# Appendix A. Two derivations of Slater's high-pressure rate constant

## A.1 Model and statement of the result

A molecule is represented by $n$ classical harmonic vibrations about a stable equilibrium, with overall translation and rotation left out. In mass-weighted normal coordinates $Q_i$ with conjugate momenta $P_i$, the Hamiltonian is

$$H=\sum_{i=1}^{n}\varepsilon_i,\qquad \varepsilon_i=\tfrac12\left(P_i^2+\omega_i^2Q_i^2\right),\qquad \omega_i=2\pi\nu_i . \tag{A1}$$

The frequencies are positive and are numbered so that $\nu_1\le\dots\le\nu_n$. Each mode energy $\varepsilon_i$ is a constant of the motion, and each mode moves as $Q_i=(\sqrt{2\varepsilon_i}/\omega_i)\cos(\omega_it+\phi_i)$.

The critical coordinate is a linear combination $q=\sum_i c_iQ_i$, measured from equilibrium. The signs of the $Q_i$ are chosen so that $c_i\ge0$, and at least one $c_i$ is nonzero. Along a trajectory,

$$q(t)=\sum_i\alpha_i\sqrt{\varepsilon_i}\,\cos(2\pi\nu_it+\phi_i),\qquad \alpha_i=\frac{\sqrt2\,c_i}{\omega_i}. \tag{A2}$$

An *up-crossing* is a passage of $q$ through a fixed value $q_0>0$ with $\dot q>0$. We define $k_\infty$ as the mean number of up-crossings per molecule and per unit time in the canonical ensemble of $H$ at temperature $T$, and write $\beta=1/k_BT$. The premises that make $k_\infty$ a high-pressure rate constant are set out in Section A.5.

The orbit of mode $i$ is an ellipse of area $\varepsilon_i/\nu_i$ in the $(Q_i,P_i)$ plane, and the phase advances uniformly along it. The element of phase area is therefore

$$dQ_i\,dP_i=\frac{d\varepsilon_i\,d\phi_i}{2\pi\nu_i}. \tag{A3}$$

With the abbreviation $\alpha^2=\sum_i\alpha_i^2$, the result to be proved is

$$k_\infty=\bar\nu\,e^{-E_0/k_BT},\qquad E_0=\frac{q_0^2}{\alpha^2},\qquad \bar\nu^2=\frac{\sum_i\alpha_i^2\nu_i^2}{\alpha^2}, \tag{A4}$$

together with the bounds $\nu_1\le\bar\nu\le\nu_n$. The first derivation treats $q(t)$ as a random signal and counts its level crossings. The second computes a phase-space flux at fixed total energy and takes the thermal average afterwards. Both start from (A1)–(A3), and neither uses a result of the other.

## A.2 First route: level crossings of a random signal

### The counting formula

For one trajectory, the number of up-crossings in a time $\tau$ is

$$N(\tau)=\int_0^\tau\delta\big(q(t)-q_0\big)\,\dot q(t)\,\Theta\big(\dot q(t)\big)\,dt, \tag{A5}$$

where $\Theta$ is the unit step function. Near a crossing at time $t_c$ the delta function equals $\delta(t-t_c)/|\dot q(t_c)|$. Each upward passage thus contributes one, and the step function removes the downward passages. By Bulinskaya's lemma, contacts with $q=q_0$ and $\dot q=0$ have probability zero when the paths are continuously differentiable and $q$ has a bounded probability density. The first condition follows from (A2), and the second from (A10) below.

By (A3), the canonical distribution $e^{-\beta H}$ becomes the normalised product

$$\prod_i\beta e^{-\beta\varepsilon_i}\,d\varepsilon_i\,\frac{d\phi_i}{2\pi}. \tag{A6}$$

The energies are independent exponential variables, and the phases are independent and uniform on $[0,2\pi)$. A uniform phase stays uniform when $\omega_it$ is added to it, so the joint density $\mathcal P(q,v)$ of $q$ and $v=\dot q$ does not depend on time. Averaging (A5) and dividing by $\tau$ gives Rice's formula,

$$k_\infty=\frac{\langle N(\tau)\rangle}{\tau}=\int_0^\infty v\,\mathcal P(q_0,v)\,dv . \tag{A7}$$

### The joint distribution of extension and velocity

We obtain $\mathcal P$ from its characteristic function $\chi(\xi,\eta)=\langle e^{\mathrm i(\xi q+\eta v)}\rangle$. With $\theta_i=\omega_it+\phi_i$, equation (A2) and its time derivative give

$$\xi q+\eta v=\sum_i\alpha_i\sqrt{\varepsilon_i}\,\left(\xi\cos\theta_i-\eta\,\omega_i\sin\theta_i\right)=\sum_i a_i\sqrt{\varepsilon_i}\,\cos(\theta_i+\delta_i).$$

Here $a_i^2=\alpha_i^2(\xi^2+\omega_i^2\eta^2)$, and the shifts $\delta_i$ do not depend on the energies or phases. Since the modes are independent, $\chi$ is a product of one factor for each mode. The average over a phase is the integral representation of the Bessel function $J_0$:

$$\frac1{2\pi}\int_0^{2\pi}e^{\mathrm i a_i\sqrt{\varepsilon_i}\cos(\theta_i+\delta_i)}\,d\theta_i=J_0\big(a_i\sqrt{\varepsilon_i}\big).$$

For the average over the energy we expand $J_0$ and use the moments $\langle\varepsilon_i^m\rangle=m!\,(k_BT)^m$ of the exponential law. The resulting series converges absolutely, which justifies averaging term by term:

$$\big\langle J_0(a_i\sqrt{\varepsilon_i})\big\rangle=\sum_{m=0}^\infty\frac{(-a_i^2/4)^m}{(m!)^2}\,m!\,(k_BT)^m=e^{-a_i^2k_BT/4}. \tag{A8}$$

The product over the modes is $\chi=\exp\left(-\tfrac12\sigma_q^2\xi^2-\tfrac12\sigma_v^2\eta^2\right)$, with

$$\sigma_q^2=\frac{k_BT}{2}\sum_i\alpha_i^2,\qquad \sigma_v^2=\frac{k_BT}{2}\sum_i\alpha_i^2\omega_i^2 . \tag{A9}$$

No term in $\xi\eta$ appears in the exponent. Fourier inversion therefore gives a product of two Gaussians,

$$\mathcal P(q,v)=\frac{1}{2\pi\sigma_q\sigma_v}\exp\left(-\frac{q^2}{2\sigma_q^2}-\frac{v^2}{2\sigma_v^2}\right). \tag{A10}$$

Extension and velocity at the same instant are independent. Their Gaussian form holds for every $n$, including $n=1$, because each factor (A8) is already Gaussian.

### The crossing frequency

Inserting (A10) into (A7) and using $\int_0^\infty v\,e^{-v^2/2\sigma_v^2}\,dv=\sigma_v^2$, we find

$$k_\infty=\frac{\sigma_v}{2\pi\sigma_q}\exp\left(-\frac{q_0^2}{2\sigma_q^2}\right). \tag{A11}$$

By (A9) the exponent is $-q_0^2/(\alpha^2k_BT)=-\beta E_0$. The temperature cancels from the prefactor, whose square is $\sum_i\alpha_i^2\omega_i^2/(4\pi^2\alpha^2)=\bar\nu^2$. This proves (A4).

The weights $w_i=\alpha_i^2/\alpha^2$ are non-negative and sum to one. Hence $\bar\nu^2=\sum_iw_i\nu_i^2$ lies between $\nu_1^2$ and $\nu_n^2$, which proves the bounds.

The meaning of $E_0$ follows from the Cauchy–Schwarz inequality. On a trajectory of total energy $E=\sum_i\varepsilon_i$,

$$q(t)\le\sum_i\alpha_i\sqrt{\varepsilon_i}\le\alpha\sqrt E . \tag{A12}$$

Both equalities hold when $\varepsilon_i=w_iE$ and all the cosines in (A2) equal one. Thus $E_0$ is the least energy with which $q$ can reach $q_0$.

## A.3 Second route: flux through a plane at fixed energy

### Phase volume

Consider $m$ oscillators with frequencies $\nu_1,\dots,\nu_m$ and total energy at most $E$. Integrating (A3) over the phases leaves a factor $1/\nu_i$ for each oscillator. The energies fill the simplex $\varepsilon_i\ge0$, $\sum_i\varepsilon_i\le E$, of volume $E^m/m!$. The phase volume is therefore

$$\Omega_m(E)=\frac{E^m}{m!\,\prod_{i=1}^m\nu_i}. \tag{A13}$$

For the whole molecule, the measure of the energy shell is

$$D(E)=\int\delta(E-H)\,d^nQ\,d^nP=\frac{d\Omega_n}{dE}=\frac{E^{n-1}}{(n-1)!\,\prod_i\nu_i}. \tag{A14}$$

### The Hamiltonian on the critical plane

The condition $q=q_0$ defines a plane in configuration space with unit normal $\mathbf e=\mathbf c/|\mathbf c|$, where $\mathbf c=(c_1,\dots,c_n)$. The potential energy is $V=\tfrac12\mathbf Q^{\mathsf T}K\mathbf Q$, with $K=\mathrm{diag}(\omega_i^2)$. Its minimum on the plane satisfies $\omega_i^2Q_i^*=\lambda c_i$, where $\lambda$ is a Lagrange multiplier. Since $\sum_ic_i^2/\omega_i^2=\alpha^2/2$, the constraint fixes $\lambda=2q_0/\alpha^2$, and the minimum is

$$V^*=\frac{\lambda^2}{2}\sum_i\frac{c_i^2}{\omega_i^2}=\frac{q_0^2}{\alpha^2}=E_0 . \tag{A15}$$

Now rotate the coordinates so that one of them, $s=\mathbf e\cdot\mathbf Q=q/|\mathbf c|$, runs along the normal, while the other $n-1$, collected in $\mathbf y$, run parallel to the plane. The same rotation is applied to the momenta. This transformation is canonical, preserves phase volume and leaves the kinetic energy a sum of squares, so that $\dot s=p_s$. The critical plane is $s=s_0=q_0/|\mathbf c|$.

Let $K'$ be the block of the rotated matrix $K$ that remains when the row and column of $s$ are deleted. On the plane, $V$ is a quadratic function of $\mathbf y$ with Hessian $K'$ and minimum $E_0$ at a point $\mathbf y^*$. Hence

$$H\big|_{s=s_0}=E_0+\tfrac12p_s^2+H',\qquad H'=\tfrac12|\mathbf p_y|^2+\tfrac12(\mathbf y-\mathbf y^*)^{\mathsf T}K'(\mathbf y-\mathbf y^*). \tag{A16}$$

As a principal block of a positive definite matrix, $K'$ is positive definite. We write its eigenvalues as $(2\pi\nu'_j)^2$, in ascending order. Then $H'$ describes $n-1$ oscillators whose frequencies $\nu'_j$ are those of the molecule with $q$ held fixed.

### The microcanonical rate

Let the molecules be spread over the shell $H=E$ with density $\delta(E-H)/D(E)$, which is stationary by Liouville's theorem. A phase point with $p_s>0$ passes through the plane during $dt$ if it lies within a distance $p_s\,dt$ below it. The up-crossing frequency on the shell is thus $k(E)=\Phi(E)/D(E)$, with the one-way flux

$$\Phi(E)=\int_0^\infty p_s\,dp_s\int\delta\left(E-E_0-\tfrac12p_s^2-H'\right)d^{n-1}y\,d^{n-1}p_y .$$

Substitute $u=p_s^2/2$. The integral of the delta function over $u>0$ equals one where $H'<E-E_0$ and zero where $H'>E-E_0$. The flux therefore vanishes for $E<E_0$. For $E>E_0$ it is the phase volume (A13) of the $n-1$ oscillators in the plane:

$$\Phi(E)=\frac{(E-E_0)^{n-1}}{(n-1)!\,\prod_j\nu'_j}.$$

Division by (A14) gives

$$k(E)=\frac{\prod_{i=1}^n\nu_i}{\prod_{j=1}^{n-1}\nu'_j}\left(1-\frac{E_0}{E}\right)^{n-1},\qquad E>E_0, \tag{A17}$$

where an empty product equals one. In terms of the classical sum of states $W^\ddagger=\Phi/h^{n-1}$ and density of states $\rho=D/h^n$, this is the RRKM expression $W^\ddagger/h\rho$.

### The ratio of frequency products

The ratio in (A17) can be found without solving for the $\nu'_j$. By Cramer's rule, the $ss$ element of $K^{-1}$ is the cofactor $\det K'$ divided by $\det K$. The same element is $\mathbf e^{\mathsf T}K^{-1}\mathbf e$, which we evaluate in the normal coordinates using $c_i^2=\alpha_i^2\omega_i^2/2$:

$$\frac{\det K'}{\det K}=\frac{\sum_ic_i^2/\omega_i^2}{\sum_ic_i^2}=\frac{\sum_i\alpha_i^2}{\sum_i\alpha_i^2\omega_i^2}=\frac1{(2\pi\bar\nu)^2}.$$

Each determinant is a product of squared angular frequencies, and $\det K$ has one factor more than $\det K'$. Taking the square root,

$$\frac{\prod_i\nu_i}{\prod_j\nu'_j}=\bar\nu,\qquad k(E)=\bar\nu\left(1-\frac{E_0}{E}\right)^{n-1}. \tag{A18}$$

Cauchy's interlacing theorem for a principal block of a real symmetric matrix gives $\nu_j\le\nu'_j\le\nu_{j+1}$. Grouping the factors of (A18) in two ways,

$$\bar\nu=\nu_1\prod_{j=1}^{n-1}\frac{\nu_{j+1}}{\nu'_j}\ge\nu_1,\qquad \bar\nu=\nu_n\prod_{j=1}^{n-1}\frac{\nu_j}{\nu'_j}\le\nu_n ,$$

which is a second proof of the bounds.

### The thermal average

The canonical ensemble is a mixture of energy shells with weight proportional to $D(E)e^{-\beta E}$. By (A14), the normalised energy distribution is $g(E)=\beta^nE^{n-1}e^{-\beta E}/(n-1)!$. Its factor $E^{n-1}$ cancels the denominator of $k(E)$, leaving

$$k_\infty=\int_{E_0}^\infty g(E)\,k(E)\,dE=\frac{\bar\nu\,\beta^n}{(n-1)!}\int_{E_0}^\infty(E-E_0)^{n-1}e^{-\beta E}\,dE . \tag{A19}$$

With $x=\beta(E-E_0)$ the last integral becomes $\beta^{-n}e^{-\beta E_0}\int_0^\infty x^{n-1}e^{-x}dx=(n-1)!\,\beta^{-n}e^{-\beta E_0}$. Hence $k_\infty=\bar\nu e^{-\beta E_0}$, which is (A4).

## A.4 Both routes for the O–H extension in a model of H₂O

Take a bent symmetric triatomic with masses $m_{\mathrm H}$ = 1.008 amu and $m_{\mathrm O}$ = 15.999 amu, and write $\mu_{\mathrm H}$ and $\mu_{\mathrm O}$ for their reciprocals. The internal coordinates are the bond extensions $\Delta r_1$ and $\Delta r_2$ and the bend $b=r_e\Delta\gamma$, where $r_e$ is the equilibrium bond length and $\gamma$ the bond angle. For $\mathbf x=(\Delta r_1,\Delta r_2,b)$ the energy is $\tfrac12\dot{\mathbf x}^{\mathsf T}G^{-1}\dot{\mathbf x}+\tfrac12\mathbf x^{\mathsf T}F\mathbf x$, with Wilson's kinetic matrix $G$ and a model force matrix $F$:

$$G=\begin{pmatrix}\mu_{\mathrm H}+\mu_{\mathrm O}&\mu_{\mathrm O}\cos\gamma&-\mu_{\mathrm O}\sin\gamma\\ \mu_{\mathrm O}\cos\gamma&\mu_{\mathrm H}+\mu_{\mathrm O}&-\mu_{\mathrm O}\sin\gamma\\ -\mu_{\mathrm O}\sin\gamma&-\mu_{\mathrm O}\sin\gamma&2\mu_{\mathrm H}+2\mu_{\mathrm O}(1-\cos\gamma)\end{pmatrix},\qquad F=\begin{pmatrix}f&f_c&0\\ f_c&f&0\\ 0&0&f_b\end{pmatrix}.$$

We assume an equilibrium angle $\gamma$ = 105° and force constants $f$ = 800 N/m, $f_c$ = −10 N/m and $f_b$ = 75 N/m. The critical coordinate is $q=\Delta r_1$, with an assumed critical extension $q_0$ = 0.45 Å. All the numbers below belong to this model and refer to one specified bond.

Put $f_\pm=f\pm f_c$ and introduce $z_\pm=\sqrt{f_\pm/2}\,(\Delta r_1\pm\Delta r_2)$ and $z_b=\sqrt{f_b}\,b$. Then $V=\tfrac12|\mathbf z|^2$, and the $\omega_i^2$ are the eigenvalues of the transformed kinetic matrix $A$. The coordinate $z_-$ separates, with $\omega_3^2=f_-[\mu_{\mathrm H}+\mu_{\mathrm O}(1-\cos\gamma)]$. The remaining block has the elements

$$A_{++}=f_+[\mu_{\mathrm H}+\mu_{\mathrm O}(1+\cos\gamma)],\quad A_{bb}=2f_b[\mu_{\mathrm H}+\mu_{\mathrm O}(1-\cos\gamma)],\quad A_{+b}=-\sqrt{2f_+f_b}\,\mu_{\mathrm O}\sin\gamma,$$

and the eigenvalues

$$\omega_{1,2}^2=\tfrac12(A_{++}+A_{bb})\mp\sqrt{\tfrac14(A_{++}-A_{bb})^2+A_{+b}^2}\,.$$

Mode $i$ moves $\mathbf z$ along a unit eigenvector with amplitude $\sqrt{2\varepsilon_i}$. The squared $z_+$ component of eigenvector 2 is $\kappa=(A_{++}-\omega_1^2)/(\omega_2^2-\omega_1^2)$, and that of eigenvector 1 is $1-\kappa$. Since $q=z_+/\sqrt{2f_+}+z_-/\sqrt{2f_-}$,

$$\alpha_1^2=\frac{1-\kappa}{f_+},\qquad \alpha_2^2=\frac{\kappa}{f_+},\qquad \alpha_3^2=\frac1{f_-}.$$

| Mode | $\nu_i$ (THz) | $\alpha_i^2$ (Å²/eV) | $w_i$ |
|---|---|---|---|
| 1, bend | 49.40 | 2.01 × 10⁻⁵ | 5.01 × 10⁻⁴ |
| 2, symmetric stretch | 111.9 | 0.0203 | 0.506 |
| 3, antisymmetric stretch | 115.0 | 0.0198 | 0.494 |

The sums are $\alpha^2=2f/(f^2-f_c^2)$ and $\sum_i\alpha_i^2\omega_i^2=2(\mu_{\mathrm H}+\mu_{\mathrm O})$. The bending constant and the angle therefore drop out of both Arrhenius parameters:

$$E_0=\frac{q_0^2}{2}\left(f-\frac{f_c^2}{f}\right),\qquad \bar\nu=\frac1{2\pi}\sqrt{(\mu_{\mathrm H}+\mu_{\mathrm O})\left(f-\frac{f_c^2}{f}\right)}. \tag{A20}$$

Their values are $E_0$ = 5.05 eV and $\bar\nu$ = 113.4 THz, the latter lying between the two stretching frequencies.

Compared with the two stretching frequencies, the prefactor $\bar\nu$ hardly depends on the coupling $f_c$, which is varied in the plot at fixed $f$ = 800 N/m, $f_b$ = 75 N/m and $\gamma$ = 105°. The frequencies $\nu_2$ and $\nu_3$ shift almost linearly in opposite directions and cross, whereas by (A20) $\bar\nu$ changes only in second order in $f_c/f$. It stays close to their mean because the two stretches carry nearly all the weight $w_i$, in roughly equal shares.

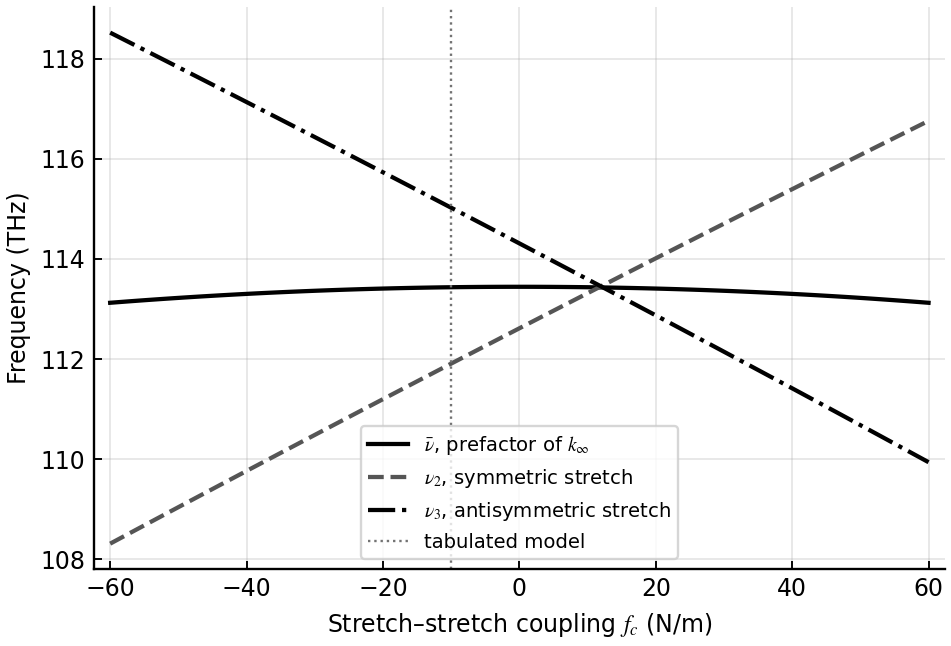

**First route.** At $T$ = 3000 K, equation (A9) gives $\sigma_q$ = 0.0720 Å and $\sigma_v$ = 5.13 km/s. Equation (A11) then gives $k_\infty$ = 3.66 × 10⁵ s⁻¹.

**Second route.** Holding $\Delta r_1$ fixed deletes the first row and column of $F$ and of $G^{-1}$. The remaining two-dimensional vibration problem has $\nu'_1$ = 49.41 THz and $\nu'_2$ = 113.5 THz, which interlace the three tabulated frequencies. The ratio $\nu_1\nu_2\nu_3/\nu'_1\nu'_2$ is 113.4 THz, and the thermal average of (A17) is 3.66 × 10⁵ s⁻¹.

## A.5 What each route assumes

### Premises common to both

Both routes use classical mechanics and classical statistics, the quadratic Hamiltonian (A1) up to the critical plane, and a coordinate $q$ that is linear in the displacements. Both normalise the ensemble over the whole harmonic phase space, including $q>q_0$. By (A10), that region has probability $\tfrac12\operatorname{erfc}\sqrt{\beta E_0}$, which is 2.0 × 10⁻¹⁰ in the example. A rate per molecule with $q<q_0$ is obtained by dividing (A4) by one minus this probability.

Two further premises turn the crossing frequency into a rate constant. The first is that every up-crossing is a reaction and is not reversed. The second is that collisions maintain the canonical distribution among the molecules arriving at the plane, which is the meaning of the high-pressure limit here. The count (A5) includes repeated up-crossings by the same harmonic trajectory. Since $N$ is a non-negative integer, the probability of at least one up-crossing in a time $\tau$ is at most $\langle N\rangle=k_\infty\tau$, so the count is an upper bound on first passages.

### Premises of the first route

The first route needs independent modes, uniform phases and an exponential distribution of each mode energy. Its averages are ensemble averages, so it places no condition on the frequencies, which may be commensurate or degenerate.

A common temperature is not needed for (A8). If mode $i$ has its own temperature $T_i$, the factor $k_BT_i$ moves inside the sums in (A9), and (A11) gives the crossing frequency

$$k=\left(\frac{\sum_i\alpha_i^2T_i\nu_i^2}{\sum_i\alpha_i^2T_i}\right)^{1/2}\exp\left(-\frac{q_0^2}{k_B\sum_i\alpha_i^2T_i}\right). \tag{A21}$$

### Premises of the second route

The second route needs a phase-space density that is uniform on each energy shell. The Boltzmann factor enters at the last step, (A19). For any other distribution $g(E)$ of uniformly populated shells, the crossing frequency is still $\int g(E)\,k(E)\,dE$, with $k(E)$ from (A18).

The energy-resolved rate depends on the number of modes included in the shell. Adding a mode with $\alpha_i=0$ leaves $E_0$, $\bar\nu$ and $k_\infty$ unchanged, but multiplies $k(E)$ by a further factor $1-E_0/E$.

Uniform population of the shell is a premise about the ensemble, since the dynamics (A1) transfers no energy between modes. By (A12), a trajectory with $\sum_i\alpha_i\sqrt{\varepsilon_i}<q_0$ never reaches the plane, even if $E>E_0$. In the example, the shell $E=\tfrac32E_0$ = 7.58 eV has $k(E)=\bar\nu/9$ = 1.26 × 10¹³ s⁻¹. A molecule with all its energy in mode $i$ needs $q_0^2/\alpha_i^2$ to reach the plane, and the smallest of these three thresholds is 9.99 eV, above the energy of the shell. Thus $k(E)$ is a mean over trajectories that cross and trajectories that do not.

The two sets of premises extend the canonical ensemble in different directions: the first to independent modes at unequal temperatures, the second to arbitrary mixtures of uniform shells. The canonical distribution (A6) is both a product of exponentials and a function of the total energy, so it satisfies both sets, and both routes give (A4).